\section*{Germanium transport in a flat cavity: response to changed conditions}

\subsection*{Question}

Germanium is transported by
\[
\mathrm{Ge(s)+GeI_4(g)\rightleftharpoons 2\,GeI_2(g)}
\]
in a long, wide, horizontal cavity of height \(H=10\) mm. The mean temperature is \(T_0=800\) K and the axial gradient is \(G=10\) K/cm. The gas is a model: \(\mathrm{GeI_2}\) is dilute in \(\mathrm{GeI_4}\), with assumed kinematic viscosity \(\nu=15\) mm\(^2\)/s and assumed diffusivity \(D=20\) mm\(^2\)/s at the base pressure \(p_0\).

How does the effective axial diffusivity of \(\mathrm{GeI_2}\) respond if one of the following is changed and the other conditions are kept?
\begin{enumerate}
\item The height becomes 12 mm, or 5 mm.
\item The temperature gradient is doubled, or reversed.
\item The pressure is doubled, or halved.
\item The assumed \(D\) is halved at fixed \(\nu\).
\end{enumerate}

\subsection*{The law}

\textbf{Premises.} Steady parallel flow in the core, far from the ends and side walls; constant gas properties except for the density in the buoyancy term (Boussinesq); density set by temperature alone; ideal gas, so \(\beta=1/T_0\); no net flow through a cross-section; no reaction on floor and ceiling.

\textbf{Flow.} Let \(x\) run along the axis towards the hot end for \(G>0\), let \(z\) point upwards from mid-height, and let \(\zeta=z/H\). The temperature is \(T=T_0+Gx+\theta(z)\). Eliminating the pressure from the two momentum equations removes \(\theta\) and leaves
\begin{equation}
\nu\,\frac{d^3u}{dz^3}=g\beta G .
\end{equation}
With no slip at \(\zeta=\pm\tfrac12\) and zero mean velocity,
\begin{equation}
u=U\left(\frac{\zeta^3}{6}-\frac{\zeta}{24}\right),\qquad U=\frac{g\beta GH^3}{\nu}.
\end{equation}
For \(G>0\) the upper half flows towards the cold end and the lower half returns.

\textbf{Concentration.} Let \(c=c_0+Kx+C(z)\) be the concentration of \(\mathrm{GeI_2}\), with constant axial gradient \(K\). Then \(uK=D\,C''\), with \(C'=0\) at floor and ceiling. One integration gives \(DC'=K\psi\), where
\begin{equation}
\psi=\int_{-H/2}^{z}u\,dz'=\frac{UH}{24}\left(\zeta^2-\frac14\right)^2 .
\end{equation}
Angle brackets denote the mean over the height. Since \(\langle u\rangle=0\) and \(\psi\) vanishes at both walls, integration by parts gives
\begin{equation}
\langle uC\rangle=-\langle\psi C'\rangle=-\frac{K}{D}\langle\psi^2\rangle ,\qquad
\langle\psi^2\rangle=\frac{U^2H^2}{9!}.
\end{equation}
The mean flux of \(\mathrm{GeI_2}\) is \(\langle uC\rangle-DK=-D_{\mathrm{eff}}K\), so
\begin{equation}
D_{\mathrm{eff}}=D(1+\varepsilon),\qquad
\varepsilon=\frac{R^2}{9!},\qquad
R=\frac{g\beta GH^4}{\nu D},
\end{equation}
with \(9!=362880\). Two \(\mathrm{GeI_2}\) carry one transported Ge atom, because one \(\mathrm{GeI_4}\) returns. The germanium flux is therefore \(J_{\mathrm{Ge}}=-\tfrac12D_{\mathrm{eff}}K\).

\textbf{Base state.} With \(g=9.81\) m/s\(^2\), the model has \(R=409\), \(\varepsilon=0.460\) and \(D_{\mathrm{eff}}=29.2\) mm\(^2\)/s. Thus \(\tfrac13<\varepsilon<\tfrac12\): diffusion carries more than circulation, but a moderate change can reverse the order.

\subsection*{Prediction by reasoning}

\textbf{1. Height.} \(D\) stays and \(\varepsilon\propto R^2\propto H^8\). A higher cavity raises \(D_{\mathrm{eff}}\), a lower one reduces it. At half height \(\varepsilon\) falls by \(2^8\), so \(D_{\mathrm{eff}}\) drops almost to \(D\). It cannot drop further, since the diffusive part does not depend on \(H\).

\textbf{2. Temperature gradient.} \(\varepsilon\propto G^2\). Doubling \(G\) multiplies the convective part by 4 and leaves the diffusive part, so \(D_{\mathrm{eff}}\) rises by a factor between 1 and 4. Reversing \(G\) reverses the circulation but leaves \(R^2\), so \(D_{\mathrm{eff}}\) does not change.

\textbf{3. Pressure.} Take the dynamic viscosity as independent of \(p\) and \(D\propto1/p\), as kinetic theory gives for a dilute gas at fixed temperature and composition. The density is proportional to \(p\), so \(\nu\propto1/p\) as well. Hence \(R\propto p^2\), \(\varepsilon\propto p^4\), and with \(s=p/p_0\)
\begin{equation}
\frac{D_{\mathrm{eff}}(s)}{D}=\frac1s+\varepsilon s^3 ,
\end{equation}
where \(D\) and \(\varepsilon\) are base values. The diffusive part falls with pressure and the convective part rises. Doubling \(p\) raises the sum if \(\tfrac12+8\varepsilon>1+\varepsilon\), that is \(\varepsilon>\tfrac1{14}\). Halving \(p\) raises it if \(2+\tfrac{\varepsilon}{8}>1+\varepsilon\), that is \(\varepsilon<\tfrac87\). The base state meets both conditions: \emph{both changes increase \(D_{\mathrm{eff}}\)}.

\textbf{4. Diffusivity.} At fixed \(\nu\) the convective part \(\varepsilon D\) varies as \(1/D\), because slower cross-diffusion lets larger vertical differences \(C\) build up. Halving \(D\) halves one part and doubles the other. The sum falls if \(\tfrac12+2\varepsilon<1+\varepsilon\), that is \(\varepsilon<\tfrac12\). This holds, so \(D_{\mathrm{eff}}\) falls, but by less than half.

\subsection*{Calculation}

Primes mark values after the change. The response factor is
\begin{equation}
F=\frac{D'_{\mathrm{eff}}}{D_{\mathrm{eff}}}=\frac{D'}{D}\,\frac{1+\varepsilon'}{1+\varepsilon}.
\end{equation}

\begin{center}
\begin{tabular}{lccc}
\hline
Change & \(D'/D\) & \(\varepsilon'\) & \(F\)\\
\hline
\(H=12\) mm & 1 & 1.98 & 2.04\\
\(H=5\) mm & 1 & 0.00180 & 0.686\\
\(G\) doubled & 1 & 1.84 & 1.95\\
\(G\) reversed & 1 & 0.460 & 1\\
\(p\) doubled & 1/2 & 7.37 & 2.86\\
\(p\) halved & 2 & 0.0288 & 1.41\\
\(D\) halved, \(\nu\) fixed & 1/2 & 1.84 & 0.973\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning. Three consequences follow.

\textbf{Germanium flux.} At prescribed \(K\), \(J_{\mathrm{Ge}}\) changes by the factor \(F\). If the end compositions make \(K\) proportional to \(G\), doubling \(G\) also doubles \(K\), and the flux grows by \(2F=3.89\).

\textbf{Pressure of least \(D_{\mathrm{eff}}\).} Setting the derivative of \(1/s+\varepsilon s^3\) to zero gives
\begin{equation}
s_{\min}=(3\varepsilon)^{-1/4}=0.922.
\end{equation}
The base pressure lies above this minimum, so a small pressure rise increases \(D_{\mathrm{eff}}\). The logarithmic slope at \(p_0\) is
\begin{equation}
\left.\frac{d\ln D_{\mathrm{eff}}}{d\ln p}\right|_{p_0}=\frac{3\varepsilon-1}{1+\varepsilon}=0.261.
\end{equation}

Why does \(D_{\mathrm{eff}}\) rise both when the pressure is doubled and when it is halved? The plot shows \(D_{\mathrm{eff}}(s)/D\) and its two parts against \(s=p/p_0\), with \(D\) and \(\varepsilon\) at their base values and with \(H=10\) mm, \(T_0=800\) K and \(G=10\) K/cm held fixed. The falling diffusive part and the rising convective part give a sum with a minimum at \(s_{\min}=0.922\), and at both \(s=1/2\) and \(s=2\) this sum lies above its value at the base pressure.

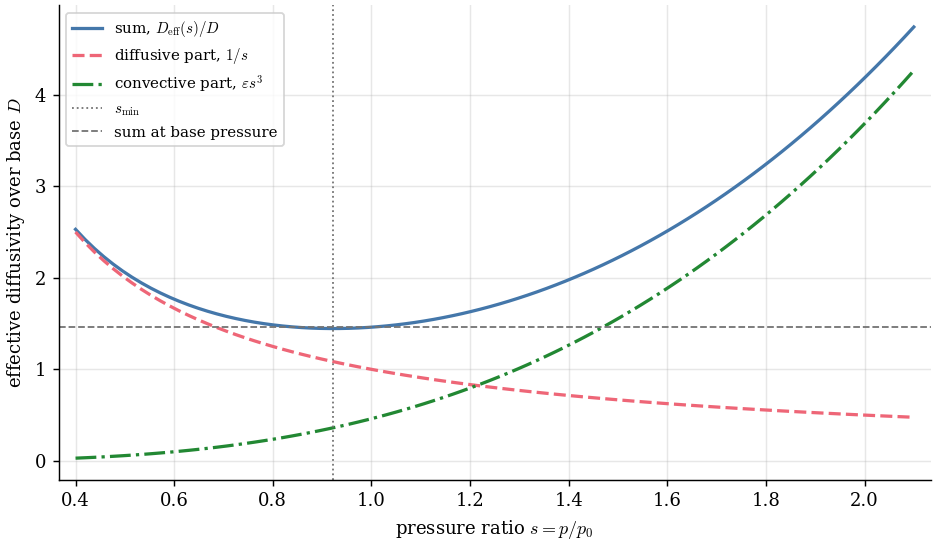

\textbf{Diffusivity of least \(D_{\mathrm{eff}}\).} At fixed \(\nu\), the sum \(D'+\varepsilon D^2/D'\) is least at \(D'/D=\sqrt{\varepsilon}=0.679\), where both parts are equal. Halving \(D\) passes this minimum. After the change circulation carries more than diffusion, and the net change of \(D_{\mathrm{eff}}\) is −2.71 per cent.